\section*{Spin--rotation constants from the doublets of a $^2\Sigma^+$--$^2\Sigma^+$ band}

In a $^2\Sigma^+$ state the coupling of the electron spin to the rotation splits each rotational level with $N\ge1$ in two. In a band between two such states, the main lines are those in which the total angular momentum $J$ changes by the same amount as $N$, and the two main lines joining a pair of split levels form a doublet. On this page we infer the constants of both states from the positions of twenty main lines and carry the errors of the positions through to the results. The band is a model of the kind of the CN violet system, $B\,^2\Sigma^+$--$X\,^2\Sigma^+$, emitted by an etch plasma. The data are made up for the exercise, so the inferred constants belong to the model and not to the real radical.

\subsection*{Conventions and data}

Energies are in cm$^{-1}$ and angular momenta in units of $\hbar$. A prime marks the upper state and a double prime the lower. Each state is one unperturbed vibrational level in Hund's case (b), with spin $S=1/2$, no hyperfine structure and the Hamiltonian
\begin{equation}
H=B\,\mathbf{N}^2+\gamma\,\mathbf{N}\cdot\mathbf{S},
\end{equation}
where $\mathbf{N}$ is the angular momentum without spin and $B$ and $\gamma$ are constants. The band origin $\nu_0$ is the separation of the two $N=0$ levels. Lines are labelled by the lower-state $N$, with $N'=N+1$ in the R branch and $N'=N-1$ in the P branch.

The table lists four lines for each of $n=5$ values of $N$. In each doublet the index 1 marks the stronger line. We take the errors to be independent and Gaussian, with zero mean and standard deviation $\sigma=0.003$ cm$^{-1}$, rounding included.

\begin{center}
\begin{tabular}{rcccc}
\hline
$N$ & $R_1$ & $R_2$ & $P_1$ & $P_2$\\
\hline
5 & 25825.656 & 25825.580 & 25782.513 & 25782.479\\
10 & 25850.876 & 25850.760 & 25768.543 & 25768.458\\
15 & 25879.608 & 25879.431 & 25758.065 & 25757.925\\
20 & 25911.828 & 25911.602 & 25751.094 & 25750.902\\
25 & 25947.550 & 25947.282 & 25747.616 & 25747.384\\
\hline
\end{tabular}
\end{center}

The unknowns are $\gamma'$, $\gamma''$, $B'$, $B''$ and $\nu_0$.

\subsection*{From constants to lines}

Squaring $\mathbf{J}=\mathbf{N}+\mathbf{S}$ gives $\mathbf{N}\cdot\mathbf{S}=\frac12[J(J+1)-N(N+1)-\frac34]$. The term values are therefore
\begin{equation}
\begin{aligned}
F_1(N)&=BN(N+1)+\tfrac12\gamma N, & J&=N+\tfrac12,\\
F_2(N)&=BN(N+1)-\tfrac12\gamma(N+1), & J&=N-\tfrac12,
\end{aligned}
\end{equation}
where $F_2$ requires $N\ge1$. With $x=N+\frac12$ and $y=N(N+1)$ they read
\begin{equation}
F_{1,2}=By-\tfrac14\gamma\pm\tfrac12\gamma x,
\label{eq:terms}
\end{equation}
a pair split by $\gamma x$. The main branches join levels of the same index $i$:
\begin{equation}
\begin{aligned}
R_i(N)&=\nu_0+F_i'(N+1)-F_i''(N),\\
P_i(N)&=\nu_0+F_i'(N-1)-F_i''(N).
\end{aligned}
\label{eq:lines}
\end{equation}
The upper pair is split by $\gamma'(x\pm1)$ and the lower by $\gamma''x$. With $\Delta=\gamma'-\gamma''$ the doublet splittings are
\begin{equation}
R_1-R_2=\Delta x+\gamma',\qquad P_1-P_2=\Delta x-\gamma'.
\label{eq:split}
\end{equation}

\subsection*{Fixing the sign}

By Eq.~\eqref{eq:terms}, reversing the signs of $\gamma'$ and $\gamma''$ and replacing $\nu_0$ by $\nu_0-\Delta/2$ exchanges the two lines of every doublet. The tabulated positions thus leave the common sign of the two constants open, and we take it from the intensities.

The electric dipole does not act on the spin, so angular momentum recoupling gives the line strength
\begin{equation}
\mathcal{S}=N_>(2J'+1)(2J''+1)
\begin{Bmatrix}N'&J'&\frac12\\ J''&N&1\end{Bmatrix}^2,
\end{equation}
where $N_>$ is the larger of $N'$ and $N$. For the R branch,
\begin{equation}
\mathcal{S}(R_1)=\frac{2(N+1)(N+2)}{2N+3},\qquad
\mathcal{S}(R_2)=\frac{2N(N+1)}{2N+1}.
\end{equation}
Their ratio is $1+2(N+1)/[N(2N+3)]$, which exceeds one. The line $P_i(N)$ has the strength of $R_i(N-1)$, so the same ordering holds in the P branch. We assume equal populations per magnetic sublevel in the two upper spin components, and one frequency factor for both lines of a doublet. The stronger line then joins $F_1$ levels, and the indices in the table are those of Eq.~\eqref{eq:lines}.

\subsection*{From lines to constants}

At each $N$ we form four combinations, whose model values follow from Eqs.~\eqref{eq:terms} and \eqref{eq:lines}:
\begin{equation}
\begin{aligned}
s&=\tfrac12(R_1-R_2+P_1-P_2)=\Delta x,\\
a&=\tfrac12(R_1-R_2-P_1+P_2)=\gamma',\\
u&=\tfrac12(R_1+R_2-P_1-P_2)=4B'x,\\
w&=\tfrac12(R_1+R_2+P_1+P_2)=2(K+\beta y).
\end{aligned}
\label{eq:comb}
\end{equation}
Here $\beta=B'-B''$ and $K=\nu_0+B'-\Delta/4$. The transformation from the four lines to $(s,a,u,w)$ is orthogonal. It preserves the sum of squared residuals, and the new quantities again have independent errors $\sigma$. The least-squares fit of five parameters therefore separates into four small fits.

Let sums and means (bars) run over the $n$ rows, and put $M_x=\sum x^2$ and $M_y=\sum(y-\bar y)^2$. Setting the derivatives of the squared residuals to zero gives the estimates
\begin{equation}
\begin{gathered}
\Delta=\frac{\sum xs}{M_x},\qquad \gamma'=\bar a,\qquad B'=\frac{\sum xu}{4M_x},\\
\beta=\frac{\sum(y-\bar y)w}{2M_y},\qquad K=\frac{\bar w}{2}-\beta\bar y.
\end{gathered}
\label{eq:est}
\end{equation}
The remaining constants are $\gamma''=\gamma'-\Delta$, $B''=B'-\beta$ and $\nu_0=K-B'+\Delta/4$.

\subsection*{How the errors carry through}

Each estimate is a linear combination $\sum c_kz_k$ of independent data $z_k$, so its variance is $\sigma^2\sum c_k^2$. Estimates drawn from different lines of Eq.~\eqref{eq:comb} are uncorrelated, and $\beta$ is uncorrelated with $\bar w$ because $\sum(y-\bar y)=0$. For the spin--rotation constants this gives
\begin{equation}
\sigma_\Delta^2=\frac{\sigma^2}{M_x},\qquad
\sigma_{\gamma'}^2=\frac{\sigma^2}{n},\qquad
\sigma_{\gamma''}^2=\sigma^2\left(\frac1n+\frac1{M_x}\right),
\label{eq:var}
\end{equation}
and for the others
\begin{equation}
\begin{gathered}
\sigma_{B'}^2=\frac{\sigma^2}{16M_x},\qquad
\sigma_{B''}^2=\sigma^2\left(\frac1{16M_x}+\frac1{4M_y}\right),\\
\sigma_{\nu_0}^2=\sigma^2\left(\frac1{4n}+\frac{\bar y^2}{4M_y}+\frac1{8M_x}\right).
\end{gathered}
\end{equation}
The error of $\bar a$ enters $\gamma'$ and $\gamma''$ alike. Their covariance is thus $\sigma^2/n$, and their correlation coefficient is
\begin{equation}
\rho=\left(1+\frac{n}{M_x}\right)^{-1/2}.
\end{equation}

\subsection*{Results}

The table has $M_x=1451.25$, and Eq.~\eqref{eq:est} yields the following values.

\begin{center}
\begin{tabular}{lrr}
\hline
Constant & Estimate (cm$^{-1}$) & Standard error (cm$^{-1}$)\\
\hline
$\gamma'$ & 0.0180 & 0.0013\\
$\gamma''$ & 0.0080 & 0.0013\\
$\Delta$ & 0.009973 & 0.000079\\
$B'$ & 1.959981 & 0.000020\\
$B''$ & 1.889982 & 0.000020\\
$\nu_0$ & 25800.0003 & 0.0011\\
\hline
\end{tabular}
\end{center}

The squared residuals, divided by $\sigma^2$, sum to $\chi^2=17.2$. With $4n-5=15$ degrees of freedom, $\chi^2$ has mean 15 and standard deviation $\sqrt{30}$, and the value found lies within one standard deviation of the mean. Both spin--rotation constants are positive, so $F_1$ lies above $F_2$ in both states.

The difference $\Delta$ is determined $\sqrt{M_x/n}=17.0$ times more precisely than $\gamma'$, because it is multiplied by $x$ in Eq.~\eqref{eq:split}. By Eq.~\eqref{eq:var}, moving the same number of rows to higher $N$ improves $\Delta$ and leaves the error of $\gamma'$ unchanged.

The doublet splittings $R_1-R_2$ and $P_1-P_2$ from the table are plotted against $x$, together with the straight lines of Eq.~\eqref{eq:split} for the fitted constants. The two lines share the slope $\Delta=0.009973$ cm$^{-1}$ and, extended to $x=0$, have the intercepts $\pm\gamma'$. Their mean $\Delta x$ grows with $N$, whereas the vertical gap that determines $\gamma'$ stays at $2\gamma'=0.036$ cm$^{-1}$.

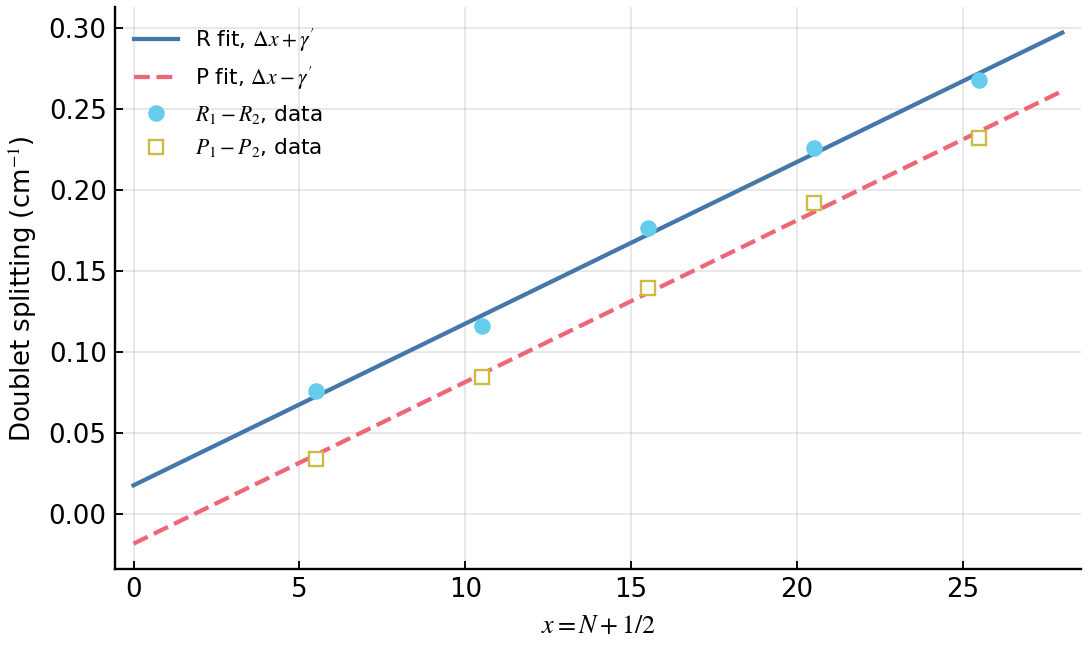

\subsection*{Consequences for using the fit}

\paragraph{Keep the covariance.} The correlation is $\rho=0.9983$. The predicted R splitting $\Delta x+\gamma'$ has variance $\sigma^2(x^2/M_x+1/n)$, which at $N=40$ gives $0.4219\pm0.0035$ cm$^{-1}$. Writing the splitting as $\gamma'(x+1)-\gamma''x$ and treating the two constants as independent would give an error of 0.078 cm$^{-1}$, too large by a factor of 23.

\paragraph{Use both branches.} With the R branch alone, $\gamma'$ is the intercept at $x=0$ of a straight line through splittings of variance $2\sigma^2$. Its variance is then
\begin{equation}
\sigma_{\gamma',R}^2=2\sigma^2\left[\frac1n+\frac{\bar x^2}{\sum(x-\bar x)^2}\right].
\end{equation}
The standard error becomes 0.0046 cm$^{-1}$, which is 3.4 times that of the full fit. A factor $\sqrt2$ comes from halving the data and the rest from the extrapolation to $x=0$.

\paragraph{Follow the systematic errors.} A common offset of the wavenumber scale enters $w$ alone and shifts $\nu_0$ alone. A scale factor multiplies every estimate by that factor. Any addition to the term values that is the same for $F_1$ and $F_2$, such as a centrifugal term proportional to $y^2$, cancels in $s$ and $a$ and leaves both spin--rotation constants unchanged. If every doublet is read too wide by $b$ about its true centre, $s$ grows by $b$ while $a$ stays fixed, so
\begin{equation}
\delta\gamma'=0,\qquad \delta\Delta=-\delta\gamma''=\frac{b\sum x}{M_x}.
\end{equation}
This bias equals the standard error of $\Delta$ at $b=\sigma\sqrt{M_x}/\sum x=0.0015$ cm$^{-1}$, which is less than the random error of a single line.